# Second-order exponents of the O(n) model and self-avoiding walks

## Model and conventions

A field $\phi$ with $n$ components in $d=4-\epsilon$ dimensions has the statistical weight $e^{-H}$, where

$$H=\int d^dx\left[\frac12(\nabla\phi)^2+\frac12 r_0\,\phi^2+\frac{u_0}{4!}(\phi^2)^2\right].$$

The derivation rests on four premises.

1. Both $u_0$ and $\epsilon$ are positive, and the exponents are formal power series in $\epsilon$. Each diagram is a polynomial in $n$, which defines it for all $n\ge0$.
2. The parameter $r_0\ge0$ is measured from its critical value. Momentum-independent self-energy parts are absorbed in that value, so diagrams containing them are dropped.
3. Loop integrals, written $\int_k=\int d^dk/(2\pi)^d$, are defined by analytic continuation in $d$.
4. By the renormalisability theorem of $\phi^4$ theory, the flow functions defined below, expanded in the coupling at a non-zero momentum scale, have coefficients that stay finite as $\epsilon\to0$. This fixes the order of the remainders.

At $r_0=0$ a line carries $\delta_{ij}/k^2$ and a vertex carries $-u_0T_{ijlm}$, with

$$T_{ijlm}=\tfrac13\left(\delta_{ij}\delta_{lm}+\delta_{il}\delta_{jm}+\delta_{im}\delta_{jl}\right).$$

We use three one-particle-irreducible functions: the inverse propagator $\Gamma^{(2)}$, the four-point vertex $\Gamma^{(4)}$, and the response $\Gamma^{(2,1)}$ of $\Gamma^{(2)}$ to a position-dependent $r_0$, called the $\phi^2$ insertion. Their lowest-order values are $q^2$, $u_0T$ and $1$. Loop diagrams enter $\Gamma^{(2)}$ and $\Gamma^{(4)}$ with an overall minus sign, and $\Gamma^{(2,1)}$ with a plus sign.

Three exponents are sought. At criticality $\Gamma^{(2)}\propto q^{2-\eta}$ for small $q$. The correlation length is $\xi\propto r_0^{-\nu}$. The coupling at momentum $p$ approaches its fixed point with a deviation proportional to $p^{\omega}$.

## Problem 1. Weights of the diagrams

Four shapes of diagram occur through two loops:

- The **sunset** has two vertices joined by three lines.
- The **bubble** has two vertices joined by two lines.
- The **chain** is two bubbles in a row.
- The **triangle** has an apex with two external legs. The apex is joined by one line to each of two vertices, which carry one leg each and are joined to each other by a bubble.

In $\Gamma^{(2,1)}$ the insertion replaces an end vertex, or the apex, together with its two legs. Find the weight of each diagram.

**Solution.** Read $T$ as a matrix from the pair $(ij)$ to the pair $(lm)$. Then $T=(K+Y)/3$, with $K=\delta_{ij}\delta_{lm}$ and $Y=\delta_{il}\delta_{jm}+\delta_{im}\delta_{jl}$. Contracting the deltas gives $K^2=nK$, $KY/2=YK/2=K$ and $Y^2/2=Y$. The bubble and the chain therefore carry

$$T^2=\frac{(n+4)K+2Y}{9},\qquad T^3=\frac{(n^2+6n+12)K+4Y}{27}.$$

A channel is one of the three ways of splitting four legs into two pairs. In $T^2$ the delta product that pairs the legs of the channel has weight $(n+4)/9$, and the other two products have $2/9$ each. The bubble inside the triangle lies in a crossed channel. Its average $U$ over the two crossed channels, and the product with the apex, are

$$U=\frac{4K+(n+6)Y}{18},\qquad TU=\frac{(3n+10)K+(n+6)Y}{27}.$$

Averaging over all three channels turns each delta product into $T$, so $\alpha K+\alpha' Y$ becomes $(\alpha+2\alpha')T$. This gives the index factors of $\Gamma^{(4)}$.

The insertion carries $\delta_{ij}$, which is an eigenvector of $K$ with eigenvalue $n$ and of $Y$ with eigenvalue $2$. Both $T$ and $U$ thus multiply it by $(n+2)/3$. The sunset carries $\delta_{ij}\,\mathrm{tr}\,T^2/n$, and $\mathrm{tr}\,K=n$ with $\mathrm{tr}\,Y=n^2+n$ gives $\mathrm{tr}\,T^2/n=(n+2)/3$.

Each pair of parallel lines brings a symmetry factor $1/2$, and three parallel lines bring $1/6$. The bubble and the chain of $\Gamma^{(4)}$ occur in three channels, and the two legs at the apex can be chosen in six ways.

| Function | Diagram | Count and symmetry factor | Index factor |
|---|---|---|---|
| $\Gamma^{(2)}$ | sunset | $1/6$ | $(n+2)/3$ |
| $\Gamma^{(4)}$ | bubble | $3/2$ | $(n+8)/9$ |
| $\Gamma^{(4)}$ | chain | $3/4$ | $(n^2+6n+20)/27$ |
| $\Gamma^{(4)}$ | triangle | $3$ | $(5n+22)/27$ |
| $\Gamma^{(2,1)}$ | bubble | $1/2$ | $(n+2)/3$ |
| $\Gamma^{(2,1)}$ | chain | $1/4$ | $(n+2)^2/9$ |
| $\Gamma^{(2,1)}$ | triangle | $1/2$ | $(n+2)/3$ |

## Problem 2. The bubble and the momentum shell

Evaluate the one-loop integral with arbitrary powers of the two propagators. Obtain the bubble $B(q)$ from it and compare its logarithm with that of a momentum shell.

**Solution.** Combine the denominators $k^{2s}$ and $|k+q|^{2t}$ with a Feynman parameter $y$, whose weight is $y^{s-1}(1-y)^{t-1}\Gamma(s+t)/[\Gamma(s)\Gamma(t)]$. After a shift of $k$ the denominator is $(k^2+Q^2)^{s+t}$ with $Q^2=y(1-y)q^2$, and

$$\int_k\frac{1}{(k^2+Q^2)^{s+t}}=\frac{\Gamma(s+t-d/2)}{(4\pi)^{d/2}\,\Gamma(s+t)}\,Q^{d-2(s+t)}.$$

The remaining integral over $y$ is Euler's beta integral, so

$$\int_k\frac{1}{k^{2s}|k+q|^{2t}}=\frac{G(s,t)}{(4\pi)^{d/2}}\,q^{d-2(s+t)},\tag{1}$$

$$G(s,t)=\frac{\Gamma(d/2-s)\,\Gamma(d/2-t)\,\Gamma(s+t-d/2)}{\Gamma(s)\,\Gamma(t)\,\Gamma(d-s-t)}.$$

The integral converges for $s,t<d/2<s+t$ and is continued analytically elsewhere. The bubble is the case $s=t=1$, for which $G(1,1)=\Gamma(1-\epsilon/2)^2\,\Gamma(\epsilon/2)/\Gamma(2-\epsilon)$. We write it as

$$B(q)=\frac{N}{\epsilon}\,q^{-\epsilon},\qquad N=\frac{\epsilon\,G(1,1)}{(4\pi)^{d/2}}.\tag{2}$$

Since $\Gamma(\epsilon/2)\to2/\epsilon$, the constant $N$ tends to $1/(8\pi^2)$ as $\epsilon\to0$.

In that limit $B(\Lambda e^{-\ell})-B(\Lambda)=\ell/(8\pi^2)$ for any reference momentum $\Lambda$. The unit sphere in four dimensions has area $2\pi^2$, so the shell $\Lambda e^{-\ell}<k<\Lambda$ contributes

$$\frac{2\pi^2}{(2\pi)^4}\int_{\Lambda e^{-\ell}}^{\Lambda}\frac{k^3\,dk}{k^4}=\frac{\ell}{8\pi^2}.$$

Lowering the external momentum by a factor $e^{-\ell}$ thus produces the same one-loop logarithm as eliminating the shell. We follow the flow through the external momentum $p=\Lambda e^{-\ell}$ and define the dimensionless bare coupling $\lambda=Nu_0\,p^{-\epsilon}$.

## Problem 3. The $q^2\ln q$ part of the sunset

Evaluate the sunset integral $S(q)=\int_k B(k)/|k+q|^2$. Check its logarithm with a cutoff in four dimensions, and find $z=\Gamma^{(2)}(p)/p^2$.

**Solution.** By (2), the inner bubble acts as a propagator with $s=\epsilon/2$. Equation (1) then gives

$$S(q)=\frac{N^2q^{2-2\epsilon}}{\epsilon^2}\,\frac{G(\epsilon/2,1)}{G(1,1)},$$

$$\frac{G(\epsilon/2,1)}{G(1,1)}=\frac{\Gamma(2-\epsilon)^2\,\Gamma(\epsilon-1)}{\Gamma(\epsilon/2)^2\,\Gamma(1-\epsilon/2)\,\Gamma(3-3\epsilon/2)}.$$

With $\Gamma(\epsilon-1)\to-1/\epsilon$ and $\Gamma(3)=2$, the ratio is $-\epsilon/8+O(\epsilon^2)$. Hence

$$S(q)=N^2q^{2-2\epsilon}\left[-\frac{1}{8\epsilon}+O(1)\right].\tag{3}$$

Expanding $(q/\Lambda)^{-2\epsilon}=1-2\epsilon\ln(q/\Lambda)+\dots$ turns the pole into the finite term $\tfrac14N^2q^2\ln(q/\Lambda)$.

For the check, the sunset at $d=4$ is the Fourier transform of the cube of the propagator $1/(4\pi^2x^2)$. Remove the region $x<1/\Lambda$ and subtract the value at $q=0$. The angular average of $e^{iq\cdot x}-1$ is $-q^2x^2/8$ for $qx\ll1$. The higher powers of $qx$ and the region $x>1/q$ give a multiple of $q^2$ without a logarithm. For $q\ll\Lambda$ the logarithmic part is therefore

$$\frac{2\pi^2}{(4\pi^2)^3}\int_{1/\Lambda}^{1/q}\frac{dx}{x^3}\left(-\frac{q^2x^2}{8}\right)=\frac{q^2}{4(8\pi^2)^2}\ln\frac q\Lambda,$$

in agreement with (3).

The weights of Problem 1 give $\Gamma^{(2)}=q^2-(n+2)u_0^2S/18$, so

$$z=1+\frac{n+2}{144\,\epsilon}\,\lambda^2.\tag{4}$$

Here and below, expansions in $\lambda$ stop at two loops, and the parts of two-loop coefficients that stay finite as $\epsilon\to0$ are not written.

## Problem 4. The triangle

Let the momentum $p$ enter at the apex, and let $q$ be the momentum of one of the other legs. Find the poles in $\epsilon$ of

$$I(p,q)=\int_k\frac{B(k+q)}{k^2\,|k+p|^2}.$$

**Solution.** The difference $I(p,q)-I(p,0)$ contains the factor $(|k+q|^{-\epsilon}-k^{-\epsilon})/\epsilon$, which tends to $-\ln(|k+q|/k)$. This logarithm falls off as $1/k$ at large $k$, and for $p\ne0$ the singularities at finite $k$ are integrable in four dimensions. The difference is therefore finite, and the poles can be calculated at $q=0$.

There (1) applies with $s=1+\epsilon/2$ and $t=1$:

$$I(p,0)=\frac{N^2p^{-2\epsilon}}{\epsilon^2}\,\frac{G(1+\epsilon/2,1)}{G(1,1)}.$$

Repeated use of $\Gamma(1+y)=y\,\Gamma(y)$ gives

$$\frac{G(1+\epsilon/2,1)}{G(1,1)}=\frac{1-\epsilon}{2-3\epsilon}\;\frac{\Gamma(1-\epsilon)^2\,\Gamma(1+\epsilon)}{\Gamma(1+\epsilon/2)^2\,\Gamma(1-\epsilon/2)\,\Gamma(1-3\epsilon/2)}.$$

The shifts of the arguments from $1$ add up to $-\epsilon$ in both numerator and denominator, so the quotient of gamma functions is $1+O(\epsilon^2)$. The prefactor is $1/2+\epsilon/4+O(\epsilon^2)$. Thus

$$u_0^2\,I=\lambda^2\left[\frac{1}{2\epsilon^2}+\frac{1}{4\epsilon}+O(1)\right].\tag{5}$$

## Problem 5. The two-loop flow of the coupling

Choose four external momenta of magnitude $\sqrt3\,p/2$ such that each pair adds up to a momentum of magnitude $p$. At this symmetric point write $\Gamma^{(4)}=u_0Tf$. Define the running coupling and find $\beta(g)=p\,dg/dp$ at fixed $u_0$.

**Solution.** Rescaling the field by $z^{1/2}$ restores a unit gradient coefficient at momentum $p$ and divides the four-point vertex by $z^2$. The dimensionless running coupling is therefore $g=\lambda f/z^2$.

All channels carry the same momentum, the bubble gives $u_0B=\lambda/\epsilon$, and the chain gives its square. With the weights of Problem 1 and with (5),

$$f=1-\frac{n+8}{6}\frac{\lambda}{\epsilon}+\frac{n^2+6n+20}{36}\frac{\lambda^2}{\epsilon^2}+\frac{5n+22}{9}\left(\frac{1}{2\epsilon^2}+\frac{1}{4\epsilon}\right)\lambda^2.$$

The double poles combine through $n^2+6n+20+2(5n+22)=(n+8)^2$. Division by $z^2$ changes the coefficient of the simple two-loop pole to

$$\frac{5n+22}{36}-\frac{n+2}{72}=\frac{3n+14}{24}.$$

With the abbreviations $a=(n+8)/6$ and $b=(3n+14)/12$,

$$g=\lambda-\frac{a}{\epsilon}\lambda^2+\left(\frac{a^2}{\epsilon^2}+\frac{b}{2\epsilon}\right)\lambda^3,\qquad \lambda=g+\frac a\epsilon g^2+O(g^3).\tag{6}$$

At fixed $u_0$ we have $p\,d/dp=-\epsilon\lambda\,d/d\lambda$. Applying this to $g$ and separating the term $-\epsilon g$ gives

$$\beta=-\epsilon g+a\lambda^2-\left(\frac{2a^2}{\epsilon}+b\right)\lambda^3.$$

By (6), $a\lambda^2=ag^2+2a^2g^3/\epsilon+O(g^4)$, which cancels the pole:

$$\beta(g)=-\epsilon g+ag^2-\left[b+O(\epsilon)\right]g^3+O(g^4).\tag{7}$$

The $O(\epsilon)$ term holds the unwritten finite parts, which the derivative has multiplied by $\epsilon$.

## Problem 6. The fixed point, $\omega$ and $\eta$

Find the non-zero fixed point $g^*$ through $\epsilon^2$, and from it the exponents $\omega$ and $\eta$.

**Solution.** For $g$ of order $\epsilon$, equation (7) reduces the condition $\beta=0$ to $\epsilon=ag^*-bg^{*2}+O(\epsilon^3)$. One iteration gives

$$g^*=\frac\epsilon a+\frac{b\,\epsilon^2}{a^3}=\frac{6\epsilon}{n+8}+\frac{18(3n+14)}{(n+8)^3}\,\epsilon^2,\tag{8}$$

with a remainder of order $\epsilon^3$.

Near the fixed point $g-g^*\propto p^{\omega}$, with $\omega=\beta'(g^*)=-\epsilon+2ag^*-3bg^{*2}+O(\epsilon^3)$. The second-order terms are $2b\epsilon^2/a^2$ and $-3b\epsilon^2/a^2$, so

$$\boxed{\omega=\epsilon-\frac{3(3n+14)}{(n+8)^2}\,\epsilon^2+O(\epsilon^3)}\tag{9}$$

For small $\epsilon$ this is positive, and the flow $dg/d\ell=-\beta$ approaches $g^*$ at long wavelengths.

Next define $\eta(g)=-p\,d\ln z/dp$. Equations (4) and (6) give

$$\eta(g)=\left[\frac{n+2}{72}+O(\epsilon)\right]g^2+O(g^3).\tag{10}$$

At the fixed point this derivative is constant, so $z\propto p^{-\eta}$ with $\eta=\eta(g^*)$. The $q^2\ln q$ term of the sunset is thus the first logarithm in the expansion of $q^{2-\eta}$. Because (10) starts at $g^2$, the leading term of (8) suffices:

$$\boxed{\eta=\frac{n+2}{2(n+8)^2}\,\epsilon^2+O(\epsilon^3)}\tag{11}$$

## Problem 7. The exponents $\nu$ and $\gamma$

Let $v$ be the value of $\Gamma^{(2,1)}$ when the insertion carries momentum $p$ and the legs have magnitude $\sqrt3\,p/2$. To first order in $r_0$, the dimensionless distance from criticality is $\tau=r_0v/(p^2z)$. Identify $1/\xi$ with the momentum at which $\tau$ reaches a fixed value of order one, and find $\nu$. Then take the scaling form $\Gamma^{(2)}=q^{2-\eta}F(q\xi)$ and find the exponent of the susceptibility $\chi=1/\Gamma^{(2)}(0)\propto r_0^{-\gamma}$.

**Solution.** Put $c=(n+2)/6$. The weights of Problem 1, with (2) and (5), give

$$v=1-\frac{c\lambda}{\epsilon}+\frac{c^2\lambda^2}{\epsilon^2}+c\left(\frac{1}{2\epsilon^2}+\frac{1}{4\epsilon}\right)\lambda^2.$$

Taking the logarithm and using $c+1=a$,

$$\ln v=-\frac{c\lambda}{\epsilon}+\left(\frac{ca}{2\epsilon^2}+\frac{c}{4\epsilon}\right)\lambda^2.$$

Its logarithmic derivative is $\kappa=p\,d\ln v/dp=c\lambda-(ca/\epsilon+c/2)\lambda^2$. Substitution of (6) cancels the pole:

$$\kappa(g)=cg-\left[\frac c2+O(\epsilon)\right]g^2+O(g^3).$$

At the fixed point $\tau\propto r_0\,p^{-[2-\eta-\kappa(g^*)]}$. Setting $p=1/\xi$ at fixed $\tau$ gives $1/\nu=2-\eta-\kappa(g^*)$. By (10), $\eta=cg^{*2}/12$ to this order, so

$$\frac1\nu=2-cg^*+\frac{5c}{12}\,g^{*2}+O(\epsilon^3).$$

With (8), the coefficient of $\epsilon^2$ is

$$-\frac{3(n+2)(3n+14)}{(n+8)^3}+\frac{5(n+2)}{2(n+8)^2}.$$

Since $6(3n+14)-5(n+8)=13n+44$,

$$\boxed{\frac1\nu=2-\frac{n+2}{n+8}\,\epsilon-\frac{(n+2)(13n+44)}{2(n+8)^3}\,\epsilon^2+O(\epsilon^3)}\tag{12}$$

Inverting the series gives

$$\nu=\frac12+\frac{n+2}{4(n+8)}\,\epsilon+\frac{(n+2)(n^2+23n+60)}{8(n+8)^3}\,\epsilon^2+O(\epsilon^3).\tag{13}$$

For $r_0>0$ the scaling form must have a finite, non-zero limit as $q\to0$. This requires $\chi\propto\xi^{2-\eta}$, so $\gamma=\nu(2-\eta)$:

$$\gamma=1+\frac{n+2}{2(n+8)}\,\epsilon+\frac{(n+2)(n^2+22n+52)}{4(n+8)^3}\,\epsilon^2+O(\epsilon^3).\tag{14}$$

At $p=1/\xi$ the coupling still differs from $g^*$ by an amount proportional to $\xi^{-\omega}$. To first order in this difference, $\chi$ and $\xi$ acquire relative corrections proportional to $r_0^{\Delta}$, with $\Delta=\omega\nu$.

## Problem 8. From $n=0$ to self-avoiding walks

On each site of the simple cubic lattice, with unit spacing, place an $n$-component spin $\sigma$ distributed uniformly on the sphere $\sigma^2=n$. Give each nearest-neighbour bond the weight $\exp(w\,\sigma\cdot\sigma')$. Show that the limit $n\to0$ generates walks that visit no site twice. Find how the number $C_M$ of such $M$-step walks from the origin, and their mean-square end-to-end distance $R_M^2$, depend on large $M$.

Take two further premises. The lattice model at $n=0$ has a critical point $w_c$ governed by the fixed point (8), with $r_0\propto1-w/w_c$. The singularity at $w_c$ determines the large-$M$ coefficients of the series in $w$, term by term, to the orders kept.

**Solution.** By rotational invariance, the single-site average of an odd number of spin components vanishes. The average of $2k$ components is a multiple of the sum over all their pairings into Kronecker deltas. Contracting the indices in pairs and using $\sigma^2=n$ fixes the multiple as

$$\frac{n^k}{n(n+2)\cdots(n+2k-2)}.$$

This equals $1$ for $k=1$ and tends to zero with $n$ for $k\ge2$. In the expansion in powers of $w$, each site of a surviving term therefore carries two spin factors or none.

The bonds of such a term form paths that share no sites. A closed path, including a bond taken twice, has a free component index and gives a factor $n$, which vanishes. The partition function is then $1$. In the correlation function of the first spin component, one open path connects the two spins, with a factor $w$ for each step:

$$\langle\sigma^1_0\,\sigma^1_x\rangle=\sum_M C_M(x)\,w^M.$$

Here $C_M(x)$ counts the self-avoiding walks of $M$ steps from $0$ to $x$. Summing over $x$, and defining $\xi$ by the second moment, gives

$$\chi=\sum_M C_M\,w^M,\qquad 6\chi\xi^2=\sum_M C_MR_M^2\,w^M.$$

These sums diverge as $(1-w/w_c)^{-\rho}$, with $\rho=\gamma$ and $\rho=\gamma+2\nu$ respectively. By the binomial series, the coefficient of $w^M$ in that power is

$$w_c^{-M}\,\frac{\Gamma(M+\rho)}{\Gamma(\rho)\,M!}=w_c^{-M}\,\frac{M^{\rho-1}}{\Gamma(\rho)}\left[1+O(1/M)\right].$$

A correction term lowers $\rho$ by $\Delta$, and for $\Delta<1$ it decays more slowly than the $1/M$ term. Dividing the coefficients of the second sum by those of the first gives $R_M^2$, so

$$C_M\propto w_c^{-M}M^{\gamma-1}\left(1+AM^{-\Delta}+\dots\right),\qquad R_M^2\propto M^{2\nu}\left(1+A'M^{-\Delta}+\dots\right),\tag{15}$$

with constants $A$ and $A'$.

## Problem 9. Walks on the cubic lattice

Take the series at $n=0$, truncated and evaluated at $\epsilon=1$, as estimates for three dimensions. Tabulate the exponents and compare two forms of truncation for $\nu$ and $\omega$. Then let long walks be made 10 times longer. Find the change in their root-mean-square end-to-end distance, and in the probability that two independent self-avoiding walks from one origin share no other site.

**Solution.** At $n=0$, equations (9), (11) and (12) read, through second order,

$$\omega=\epsilon-\frac{21}{32}\epsilon^2,\qquad \eta=\frac{\epsilon^2}{64},\qquad \frac1\nu=2-\frac\epsilon4-\frac{11}{128}\epsilon^2.$$

Equations (13) and (14), and the expanded product $\omega\nu$, give

$$\nu=\frac12+\frac{\epsilon}{16}+\frac{15}{512}\epsilon^2,\qquad \gamma=1+\frac\epsilon8+\frac{13}{256}\epsilon^2,\qquad \Delta=\frac\epsilon2-\frac{17}{64}\epsilon^2.$$

At $\epsilon=1$ the series take these values:

| Exponent | Through $\epsilon$ | Through $\epsilon^2$ |
|---|---|---|
| $\eta$ | 0 | 0.0156 |
| $\nu$ | 0.5625 | 0.5918 |
| $\gamma$ | 1.1250 | 1.1758 |
| $\omega$ | 1.0000 | 0.3438 |
| $\Delta$ | 0.5000 | 0.2344 |

Both values of $\Delta$ meet the condition $\Delta<1$ used in (15).

Expressions that agree through $\epsilon^2$ can differ at $\epsilon=1$. The reciprocal of the truncated series for $1/\nu$ is 0.601, which exceeds the second-order entry for $\nu$ by 1.5 per cent. The form $\omega=\epsilon/(1+21\epsilon/32)$ gives 0.604, which exceeds the second-order entry for $\omega$ by 76 per cent. The estimate of $\omega$ thus depends more strongly on the form of truncation than that of $\nu$. The leading powers in (15) do not contain $\omega$, and we evaluate them with the second-order entries for $\nu$ and $\gamma$.

The two forms of $\nu$, plotted against $\epsilon$ at $n=0$, stay close together all the way from four dimensions to three, while the two forms of $\omega$ agree only at small $\epsilon$. The second-order series for $\omega$ passes through a maximum at $\epsilon=0.76$ and then falls, whereas the quotient keeps rising.

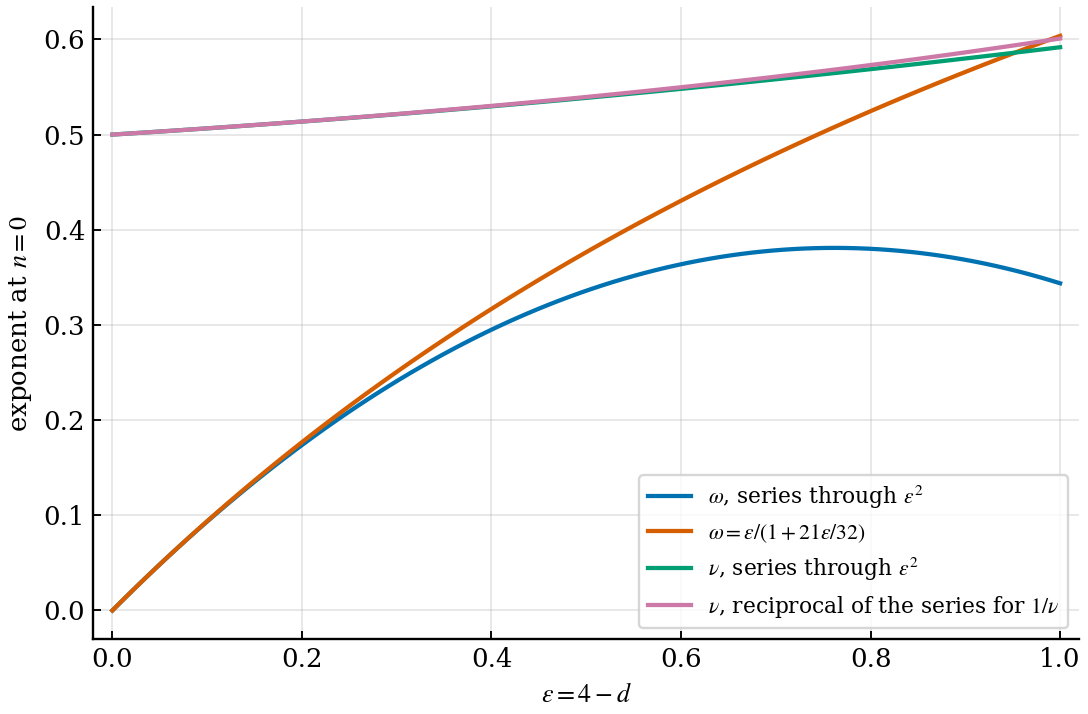

By (15), $R_M\propto M^{\nu}$ for large $M$. Making the walk 10 times longer multiplies $R_M$ by 3.91. An unrestricted walk has independent unit steps, so that $R_M^2=M$, and its factor is 3.16. The self-avoiding walk grows faster because $\nu>1/2$.

Finally, take two independent $M$-step self-avoiding walks from the origin, each drawn with equal weight from the $C_M$ possibilities. If they share no other site, reversing one and joining it to the other gives a self-avoiding walk of twice the length. Each such walk arises from one pair, by cutting at its midpoint. The probability of mutual avoidance is therefore

$$P_M=\frac{C_{2M}}{C_M^2}\propto M^{1-\gamma},$$

in which the lattice constant $w_c$ has cancelled. With the second-order value of $\gamma$, the exponent $1-\gamma$ is −0.176. Making both walks on the cubic lattice 10 times longer multiplies their probability of avoiding each other by 0.667.